Dear colleague,

Magnesium acceptors in GaN pull the Fermi level towards the valence band, and a lower Fermi level makes a positively charged nitrogen vacancy cheaper to form. The vacancies then supply the positive charge that holes would otherwise supply. Below I derive the limit this sets on the hole density during equilibrium growth, then its form at a given magnesium density, and I close with one worked case.

The result is this. Let the vacancy have charge +q and formation energy E₀ + q·EF, with E₀ < 0. Then the Fermi level stays above −E₀/q, and the hole density stays below Nᵥ exp(E₀/(qkT)), provided the acceptor density satisfies a condition that I derive in section 4.

1. CONVENTIONS AND PREMISES

EF is a single symbol. It denotes the Fermi level measured upwards from the valence-band edge, so EF > 0 lies in the gap or above it. The charge number q is a positive integer, in units of the elementary charge. T is the growth temperature, k is Boltzmann's constant, and all densities are per volume. The premises are:

(a) During growth the crystal exchanges nitrogen atoms with a reservoir of chemical potential μ, and it exchanges electrons with a reservoir at the Fermi level. Both exchanges are in equilibrium at temperature T.

(b) There are Nₛ nitrogen sites per volume. Each is filled or vacant, independently of the others, and each vacancy has charge +q. A vacancy has g internal states of equal energy, with g ≥ 1.

(c) There are Nₐ magnesium acceptors per volume, fixed by the supply of magnesium. Each sits on a gallium site and has charge −1.

(d) The valence and conduction bands are parabolic and isotropic, with density-of-states masses mₕ and mₙ. The gap is W.

(e) The bulk is electrically neutral, and it contains no charges other than holes, electrons, vacancies and acceptors.

2. HOW MANY VACANCIES FORM AT A GIVEN FERMI LEVEL

To make one vacancy, remove a nitrogen atom and q electrons from the perfect crystal. Let ΔE be the free energy of the crystal with the charged vacancy at a specified site, minus that of the perfect crystal. The atom goes to its reservoir and adds μ. The q electrons go to theirs and add q(Eᵥ + EF), where Eᵥ is the absolute energy of the valence edge. The total cost is

  ΔE + μ + q(Eᵥ + EF) = E₀ + q·EF,  with E₀ = ΔE + μ + q·Eᵥ.   (1)

The plus sign before q·EF is the origin of the whole effect: each electron that the donor gives up is placed at the Fermi level, so a low Fermi level is a cheap destination.

For one site, give the filled state the weight 1. The vacant states together then have the weight g exp[−(E₀ + q·EF)/kT]. The sum of weights is

  z = 1 + g exp[−(E₀ + q·EF)/kT].   (2)

The probability θ that the site is vacant is the vacant weight divided by z:

  θ = g exp[−(E₀ + q·EF)/kT] / {1 + g exp[−(E₀ + q·EF)/kT]}.   (3)

The same θ follows from −kT ∂(ln z)/∂E₀, since E₀ enters the energy once for each vacancy. The vacancy density is D = Nₛθ.

Define the pinning level as the Fermi level at which the formation energy vanishes:

  Eₚ = −E₀/q.   (4)

Since E₀ < 0, Eₚ is positive and lies above the valence edge. With E₀ = −q·Eₚ, the exponent in (3) becomes −q(EF − Eₚ)/kT. At EF = Eₚ the exponential equals 1, and

  θ(Eₚ) = g/(1 + g).   (5)

This is at least one half, because g ≥ 1. Since θ decreases as EF rises, any Fermi level below Eₚ would leave more than the fraction g/(1 + g) of the nitrogen sites empty. That statement concerns sites. To turn it into a statement about doping we need the charge balance, and for that the hole density.

3. THE HOLE DENSITY AND AN UPPER BOUND ON IT

Let ε be the depth of a state below the valence edge. With both spins counted, the density of states is (1/(2π²))(2mₕ/ħ²)^(3/2) √ε. A state at depth ε lacks its electron with probability 1/{exp[(ε + EF)/kT] + 1}. Hence

  p = (1/(2π²)) (2mₕ/ħ²)^(3/2) ∫₀^∞ √ε dε / {exp[(ε + EF)/kT] + 1}.   (6)

For every real y, 1/(exp(y) + 1) < exp(−y). Apply this under the integral with y = (ε + EF)/kT:

  p < (1/(2π²)) (2mₕ/ħ²)^(3/2) exp(−EF/kT) ∫₀^∞ √ε exp(−ε/kT) dε.

The remaining integral is (√π/2)(kT)^(3/2). Collecting the factors gives

  p < Nᵥ exp(−EF/kT),  Nᵥ = 2[mₕkT/(2πħ²)]^(3/2).   (7)

In the nondegenerate case, EF ≫ kT, the 1 in the denominator of (6) is small beside the exponential, and the two sides of (7) approach each other. The inequality itself needs no such assumption.

The electron density n follows in the same way from the conduction band. It increases with EF and obeys

  n < Nₑ exp[−(W − EF)/kT],  Nₑ = 2[mₙkT/(2πħ²)]^(3/2).   (8)

4. CHARGE BALANCE FIXES THE FERMI LEVEL ABOVE Eₚ

The net charge density, in units of the elementary charge, is

  Q(EF) = p(EF) + qNₛθ(EF) − n(EF) − Nₐ.   (9)

Neutrality demands Q = 0. As EF rises, p falls, θ falls and n rises, so Q is continuous and strictly decreasing. For EF → −∞ the hole density grows without bound, and for EF → +∞ the electron density does. Q therefore runs from +∞ to −∞ and crosses zero once. The crossing is the Fermi level during growth.

Because Q decreases, the crossing lies above Eₚ if and only if Q(Eₚ) > 0. Insert (5) into (9):

  EF > Eₚ  if and only if  Nₐ < qgNₛ/(1 + g) + p(Eₚ) − n(Eₚ).   (10)

This is the precise sense in which equilibrium growth cannot sustain a Fermi level below Eₚ: going below would take more acceptors than the right-hand side of (10).

For magnesium in GaN the condition can be settled by counting. The crystal has one gallium site for each nitrogen site, so premise (c) gives Nₐ ≤ Nₛ. If q ≥ 2 and g ≥ 1, then qg/(1 + g) ≥ 1, and the first term on the right of (10) is at least Nₛ. The condition then holds for every possible magnesium density, as long as p(Eₚ) > n(Eₚ). For q = 1 and g = 1 the first term is Nₛ/2, and the condition has to be checked against the magnesium density.

When (10) holds, (7) and EF > Eₚ give together

  p < Nᵥ exp(−EF/kT) < Nᵥ exp(−Eₚ/kT),

and with (4)

  p < pₘ,  pₘ = Nᵥ exp(−Eₚ/kT) = Nᵥ exp[E₀/(qkT)].   (11)

This is the pinning limit. Since E₀ < 0, the exponent is negative and pₘ lies below Nᵥ. No property of the acceptor appears in pₘ. A shallower acceptor would leave it unchanged.

Two relaxations of the premises keep the bound. First, suppose some acceptors are neutral during growth. The negative charge is then smaller than Nₐ at every EF, Q is larger, and its zero moves upwards. Second, suppose there are further donors on other sites. They add positive charge, and the zero again moves upwards. If several donors on separate sites each satisfy (10), the Fermi level lies above all their pinning levels, and the highest of these sets the tightest limit.

5. THE LIMIT AT A GIVEN MAGNESIUM DENSITY

The ceiling pₘ belongs to a Fermi level at which at least half the nitrogen sites would be empty. At a given Nₐ the charge balance allows far less if Nₐ is small compared with Nₛ, and a sharper limit follows from the same equations.

From (3), θ/(1 − θ) = g exp[−q(EF − Eₚ)/kT]. Divide by g and take the q-th root:

  exp[−(EF − Eₚ)/kT] = {θ/[g(1 − θ)]}^(1/q).   (12)

Multiply by Nᵥ exp(−Eₚ/kT) = pₘ. The left side becomes Nᵥ exp(−EF/kT), which is the nondegenerate hole density and, by (7), an upper bound in general:

  p ≤ pₘ {θ/[g(1 − θ)]}^(1/q),   (13)

with equality for nondegenerate holes. Neutrality supplies θ:

  θ = (Nₐ + n − p)/(qNₛ).   (14)

In p-type material n < p, so θ < Nₐ/(qNₛ). The function θ/(1 − θ) increases with θ. For Nₐ < qNₛ we may therefore insert the larger value:

  p < pₘ {Nₐ/[g(qNₛ − Nₐ)]}^(1/q).   (15)

This upper bound grows about as the q-th root of the magnesium density while Nₐ ≪ qNₛ.

6. WHERE COMPENSATION TAKES OVER

Now take nondegenerate holes, θ ≪ 1 and n ≪ p. Equation (13) becomes θ = g(p/pₘ)^q, and neutrality reads

  Nₐ = p + qgNₛ(p/pₘ)^q.   (16)

The first term is the acceptor charge balanced by holes, the second the charge balanced by vacancies. For q ≥ 2 the two are equal at p = pₓ, where qgNₛ(pₓ/pₘ)^q = pₓ. Divide by pₓ and solve:

  pₓ = pₘ [pₘ/(qgNₛ)]^(1/(q−1)).   (17)

The corresponding magnesium density is 2pₓ. The ratio of the second term in (16) to the first is (p/pₓ)^(q−1), which increases with p. Above Nₐ = 2pₓ the vacancies therefore balance more than half of the acceptors.

To see what additional magnesium does, differentiate (16):

  dNₐ/dp = 1 + q·qgNₛ(p/pₘ)^q/p = 1 + q(Nₐ − p)/p.

In the last step (16) was used to replace the vacancy term by Nₐ − p. Inverting gives the share of the added acceptors that is matched by new holes:

  dp/dNₐ = p/[p + q(Nₐ − p)].   (18)

Multiply by Nₐ/p to obtain the logarithmic slope

  s = d(ln p)/d(ln Nₐ) = Nₐ/[p + q(Nₐ − p)].   (19)

For p → Nₐ the slope is 1, and each acceptor gives a hole. For p ≪ Nₐ it tends to 1/q, the exponent in the bound (15).

7. THE GROWTH ATMOSPHERE AS A CONTROL

Equation (1) contains μ with a plus sign, so a nitrogen-richer atmosphere raises E₀. By (4) it lowers Eₚ, and by (11) it raises pₘ. Suppose the crystal is in equilibrium with ideal N₂ gas at pressure P, with T and ΔE fixed. One N₂ molecule supplies two atoms, so μ is half the chemical potential of the molecule, and the latter varies as kT ln P. A change from P₁ to P₂ therefore raises E₀ by (kT/2) ln(P₂/P₁). Inserting this in (11) gives

  pₘ(P₂)/pₘ(P₁) = (P₂/P₁)^(1/(2q)).   (20)

The factor 2 comes from the two atoms of the molecule, and the factor q from the q electrons over which the formation energy is shared.

8. WHAT REMAINS AFTER COOLING

The densities above refer to the growth temperature. Suppose that on cooling the vacancies keep their number and their charge +q, and that the acceptors keep their number. Denote quantities after cooling by a prime, and let A′ be the density of acceptors that are then charged, so A′ ≤ Nₐ. Neutrality before and after cooling gives

  p′ − n′ = A′ − qD ≤ Nₐ − qD = p − n.   (21)

The net hole density after cooling is at most the net hole density during growth, and so it also lies below pₘ. Holes that return to the acceptors on cooling make A′ smaller than Nₐ and reduce it further.

9. A WORKED CASE: A MODEL OF NITROGEN VACANCIES IN MAGNESIUM-DOPED GaN

Let growth take place at T = 1300 K with Nₐ = 10¹⁹ cm⁻³ of magnesium. The gap is W = 3.44 eV, the compiled value for wurtzite GaN at 300 K (Wing 2021), and the model keeps this value at the growth temperature. The other parameters are assumed:

  vacancy charge number (assumed): q = 3
  internal states (assumed): g = 1
  formation energy at EF = 0 (assumed): E₀ = −1.5 eV
  nitrogen site density (assumed): Nₛ = 4 × 10²² cm⁻³
  hole mass (assumed): mₕ = 1.5 free-electron masses
  conduction-band mass (assumed): mₙ = 0.2 free-electron masses

The numbers that follow are therefore those of the model.

The ceiling. The thermal energy is kT = 0.112 eV, and (7) gives Nᵥ = 4.16 × 10²⁰ cm⁻³. The pinning level (4) is Eₚ = 0.500 eV, and the limit (11) is

  pₘ = 4.79 × 10¹⁸ cm⁻³.

Condition (10) holds, because q ≥ 2, Nₐ < Nₛ and p(Eₚ) > n(Eₚ).

The actual balance. I set Q = 0 in (9) with the site statistics (3) and with the nondegenerate forms of p and n, that is, with (7) and (8) taken as equalities. The solution is

  EF = 0.852 eV,
  p = 2.08 × 10¹⁷ cm⁻³,
  D = 3.26 × 10¹⁸ cm⁻³.

The Fermi level lies above Eₚ, as (10) requires. At this Fermi level the full integral (6) gives a hole density lower by 0.018 percent, so the nondegenerate form is justified. The closed bound (15) gives 2.09 × 10¹⁷ cm⁻³, which lies above p by less than one percent of its own value.

The loss to compensation. The holes balance 2.08 percent of the acceptors, and the vacancies balance the rest. By (17) compensation takes over at Nₐ = 2pₓ = 6.06 × 10¹⁶ cm⁻³, which is below the magnesium density chosen here. The slope (19) is s = 0.338, close to 1/q. By (18), 0.703 percent of any small further addition of magnesium is matched by holes, and the remainder by vacancy charge.

The hole density leaves the line p = Nₐ around Nₐ = 2pₓ and then follows the bound (15), staying below the ceiling pₘ. The figure shows p from the charge balance of this section against the magnesium density, at T = 1300 K with q = 3, E₀ = −1.5 eV and the other parameters as listed above.

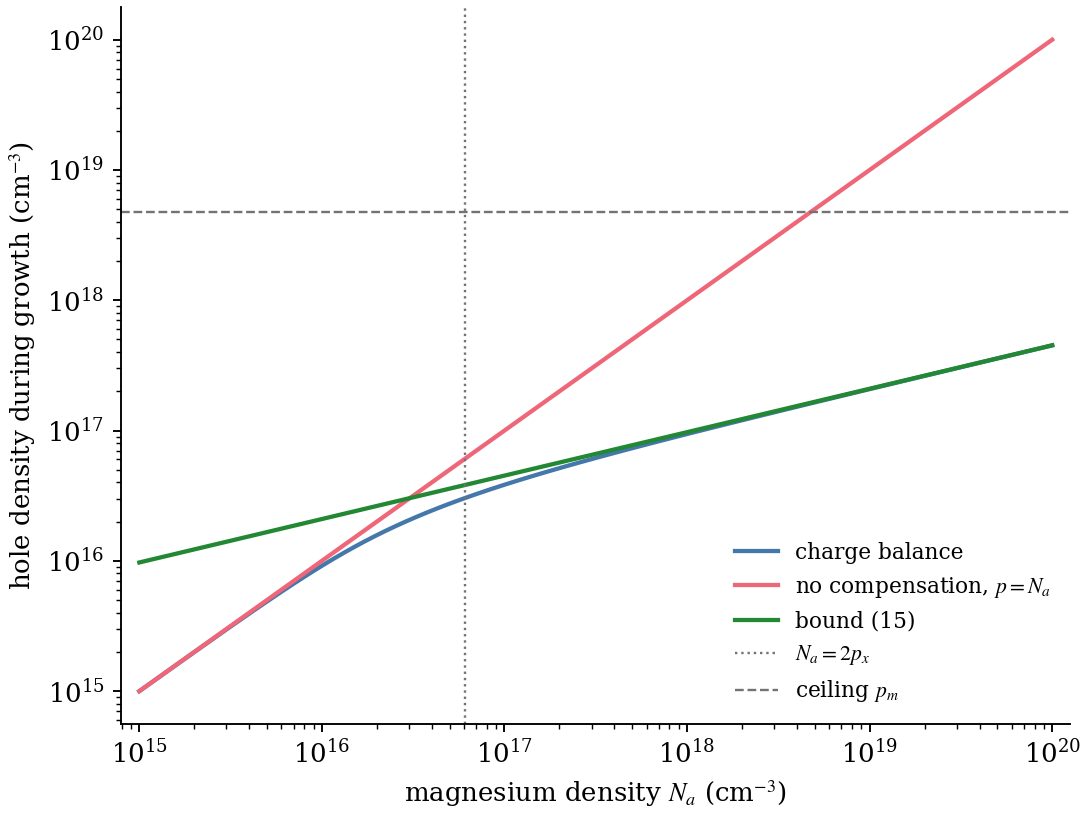

What moves the ceiling. Raising E₀ by 0.3 eV multiplies pₘ by exp[0.3 eV/(qkT)] = 2.44. Raising the N₂ pressure by a factor of 10, under the conditions of (20), multiplies it by 1.47.

After cooling under the conditions of section 8, the net hole density of this model is at most 2.08 × 10¹⁷ cm⁻³, although the crystal contains 10¹⁹ cm⁻³ of magnesium. 